Charge collection from a through-going track with trapping

A high-energy pion crosses a planar semi-insulating GaAs sensor of thickness d = 300 µm and leaves electron–hole pairs along its whole path. Each carrier drifts towards its electrode until it arrives or is trapped. The collected fraction η is the mean charge delivered through the external circuit, divided by the mean charge of one sign that the track created.

Result

η = f(d/L_e) + f(d/L_h), with f(u) = (1/u) [1 − (1 − exp(−u))/u].

Written out, each carrier type contributes

(L/d) [1 − (L/d)(1 − exp(−d/L))],

with L = L_e for electrons and L = L_h for holes. Each term tends to 1/2 as L → ∞, so η tends to 1 without trapping.

Model and conventions

• The cathode is the plane x = 0 and the anode is the plane x = d. Electrons drift towards +x and holes towards −x.
• The elementary charge q is positive. The track creates on average ν pairs per unit depth, the same at every depth, hence N = νd pairs in all.
• The trapping length L is defined by the capture probability dy/L in a drift step dy. It equals vτ for drift speed v and capture time τ. L_e and L_h are constant through the depth.
• Motion along x is pure drift. All pairs separate, and trapped carriers stay trapped until the signal has been read.
• The readout integrates until every carrier has arrived or been trapped. The steady dark current is subtracted.
• The pixels fill the anode plane and are held at one common potential. The signal is the sum over all pixels.
• The permittivity is uniform, and the electrodes extend sideways far beyond the region disturbed by the track.

Derivation 1: follow one carrier, then average over its birthplace

Step 1. Charge induced by a drift path. By the Shockley–Ramo theorem, a charge q moving at speed v along the field drives the current qv/d in the external circuit, because the weighting field between two plane electrodes is 1/d. Integration over time gives the charge qℓ/d for a drift path ℓ. Electrons moving towards +x and holes moving towards −x carry electric current in the same direction, so their contributions add.

Step 2. Mean drift path. Let s be the distance from the birthplace to the electrode that the carrier approaches. The probability P(y) of still being free after a path y obeys dP/dy = −P/L with P(0) = 1, so P(y) = exp(−y/L). A path element dy at distance y < s is travelled with probability P(y). The mean path is therefore

⟨ℓ⟩ = ∫₀ˢ exp(−y/L) dy = L [1 − exp(−s/L)].

This includes both outcomes: capture on the way, and arrival after the full distance s. The mean induced charge, in units of q, is

h(s) = (L/d) [1 − exp(−s/L)].

Step 3. Average over the track. A pair born at depth x gives s = d − x for the electron and s = x for the hole. Uniform ionisation makes x uniform between 0 and d, and both distances are then uniform on the same interval. For either carrier,

(1/d) ∫₀ᵈ h(s) ds = (L/d²) ∫₀ᵈ [1 − exp(−s/L)] ds
= (L/d²) [d − L(1 − exp(−d/L))]
= (L/d) [1 − (L/d)(1 − exp(−d/L))].

Adding the electron term and the hole term gives η.

Derivation 2: count the final charges and solve the electrostatics

This route uses no weighting field and no induced current. It compares the sensor before the track with the sensor after all motion has ended.

Step 1. Count the crossings. Let F_e(x) be the mean number of electrons that cross the plane x during the whole event. A layer dx adds ν dx electrons to this number and removes F_e dx/L_e by trapping:

dF_e/dx = ν − F_e/L_e, with F_e(0) = 0.

Holes move the other way, so their crossings F_h build up from the anode:

−dF_h/dx = ν − F_h/L_h, with F_h(d) = 0.

The solutions are

F_e(x) = νL_e [1 − exp(−x/L_e)],
F_h(x) = νL_h [1 − exp(−(d − x)/L_h)].

Step 2. Find the trapped charge. Per unit depth, F_e/L_e electrons and F_h/L_h holes remain in the sensor. The added charge per unit depth is

λ(x) = q(F_h/L_h − F_e/L_e).

Inserting the two balance equations turns this into

λ(x) = q d(F_e + F_h)/dx,

since the source terms ν cancel.

Step 3. Solve for the change of field. Let Φ(x) be the permittivity times the change of the x-component of the field, integrated over the plane x. Gauss's law for a thin layer gives dΦ/dx = λ, because the disturbance vanishes far to the side. The electrode voltage is the same before and after the event, so the change of field integrates to zero along every line from cathode to anode. Hence ∫₀ᵈ Φ dx = 0. These two conditions fix

Φ(x) = q [F_e(x) + F_h(x) − M], with M = (1/d) ∫₀ᵈ (F_e + F_h) dx.

Step 4. Balance the charge on the anode. The outward normal of the anode metal points towards −x, so its surface charge changes by −Φ(d). Two flows supply this change: the charge Q from the external circuit, and −qF_e(d) from the arriving electrons. Therefore

−Φ(d) = Q − qF_e(d), or Q = qF_e(d) − Φ(d).

With F_h(d) = 0, Step 3 gives Φ(d) = q[F_e(d) − M]. The arrival term cancels, and Q = qM.

Step 5. Evaluate the mean. The electron part of M is

(1/d) ∫₀ᵈ F_e dx = (νL_e/d) [d − L_e(1 − exp(−d/L_e))].

Division by N = νd gives (L_e/d)[1 − (L_e/d)(1 − exp(−d/L_e))]. The substitution x → d − x gives the same expression for holes with L_h. Thus Q/(qN) = η, the result of the first derivation.

Limits and bounds

The contribution of one carrier type can also be written as

f(u) = ∫₀¹ (1 − t) exp(−ut) dt, with u = d/L.

Carrying out the integral returns the formula for f. The integrand falls as u rises, so each contribution decreases with d/L, from 1/2 at u = 0.

Weak trapping: expanding the exponential gives f = 1/2 − u/6 + …, and hence

η ≈ 1 − (d/6)(1/L_e + 1/L_h).

Since exp(−ut) ≥ 1 − ut, the right-hand side is also a lower bound on η for any trapping lengths.

Strong trapping: for u → ∞ the product u f(u) tends to 1, so each contribution approaches L/d.

Worked example

Take a model sensor with the stated thickness and assumed trapping lengths L_e = 600 µm and L_h = 150 µm. The assumed ionisation is ν = 130 pairs per µm. The numbers below belong to this model.

Electron contribution: f(d/L_e) = 0.426
Hole contribution: f(d/L_h) = 0.284
Collected fraction: η = 0.710
Pairs created: N = 39000
Collected charge: 2.77 × 10⁴ q
Lower bound on η from the weak-trapping formula: 0.583

The second derivation also shows where the charge ends up. In units of qN:

Electrons arriving at the anode: 0.787
Change of anode surface charge: −0.0770
Sum, equal to the charge from the circuit: 0.710

Holes arriving at the cathode: 0.432
Change of cathode surface charge: −0.278
Net charge trapped in the sensor: 0.355

The collected charge therefore differs from the charge arriving at either electrode. The trapped carriers account for the difference through the surface charges they induce. The two surface charges and the net trapped charge add up to zero.

What thickness does to the signal

Keep ν, L_e and L_h fixed while d changes. The collected charge is

Q = qν { L_e [1 − g(d/L_e)] + L_h [1 − g(d/L_h)] }, with g(u) = (1 − exp(−u))/u = ∫₀¹ exp(−ut) dt.

The function g decreases with u, so Q rises with thickness while η falls. As d → ∞, Q approaches qν(L_e + L_h). For the model sensor:

d = 150 µm: η = 0.829, Q = 1.62 × 10⁴ q
d = 300 µm: η = 0.710, Q = 2.77 × 10⁴ q
d = 600 µm: η = 0.557, Q = 4.34 × 10⁴ q
d → ∞: Q → 97500 q

The collected fraction η falls as the sensor gets thicker, with the hole contribution always below the electron contribution. The weak-trapping formula follows η closely in thin sensors and drops further and further below it as d grows. The curves show η, its two contributions and this lower bound against d, with L_e = 600 µm and L_h = 150 µm held fixed.

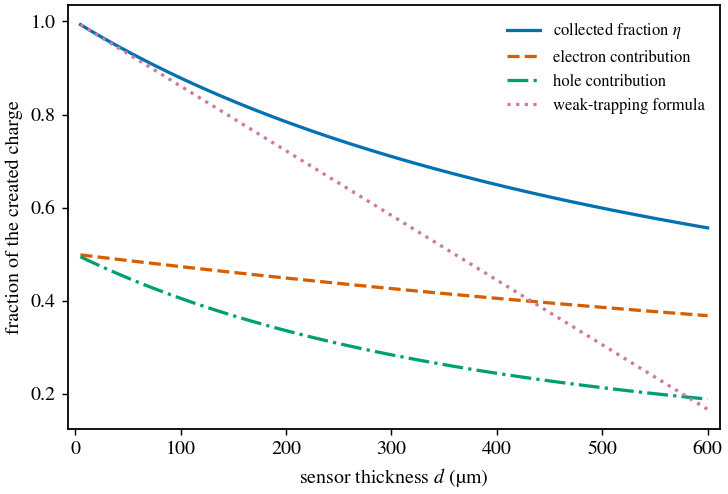

What one reading can tell

Exchanging L_e and L_h leaves η unchanged. A measured η from through-going tracks thus cannot show which carrier has the shorter trapping length. It also leaves the two lengths undetermined as a pair: a sensor with L_e = L_h = 266 µm gives the same η = 0.710 as the model above.

What each route assumes

Both routes use the premises listed under the model: uniform mean ionisation, constant trapping lengths, pure drift, complete separation of pairs, no release before readout, and summed pixels on a plane anode.

Derivation 1 adds the Shockley–Ramo theorem in its current form. This requires quasi-static fields and electrode potentials that stay constant during the drift. Trapping enters as the survival probability of a single carrier. Uniform ionisation is first used in Step 3, so h(s) holds for a carrier born at any given depth. For another ionisation profile, the average in Step 3 takes that profile as its weight.

Derivation 2 adds Gauss's law, conservation of charge and equal electrode voltages in the initial and final states. The voltage may vary in between, provided that the trapping lengths remain constant as stated. Trapping enters as a balance of mean numbers. Uniform ionisation enters through the constant source ν in Step 1. For another profile, ν becomes a function of x in both balance equations; it still cancels in Step 2, and Q = qM remains valid.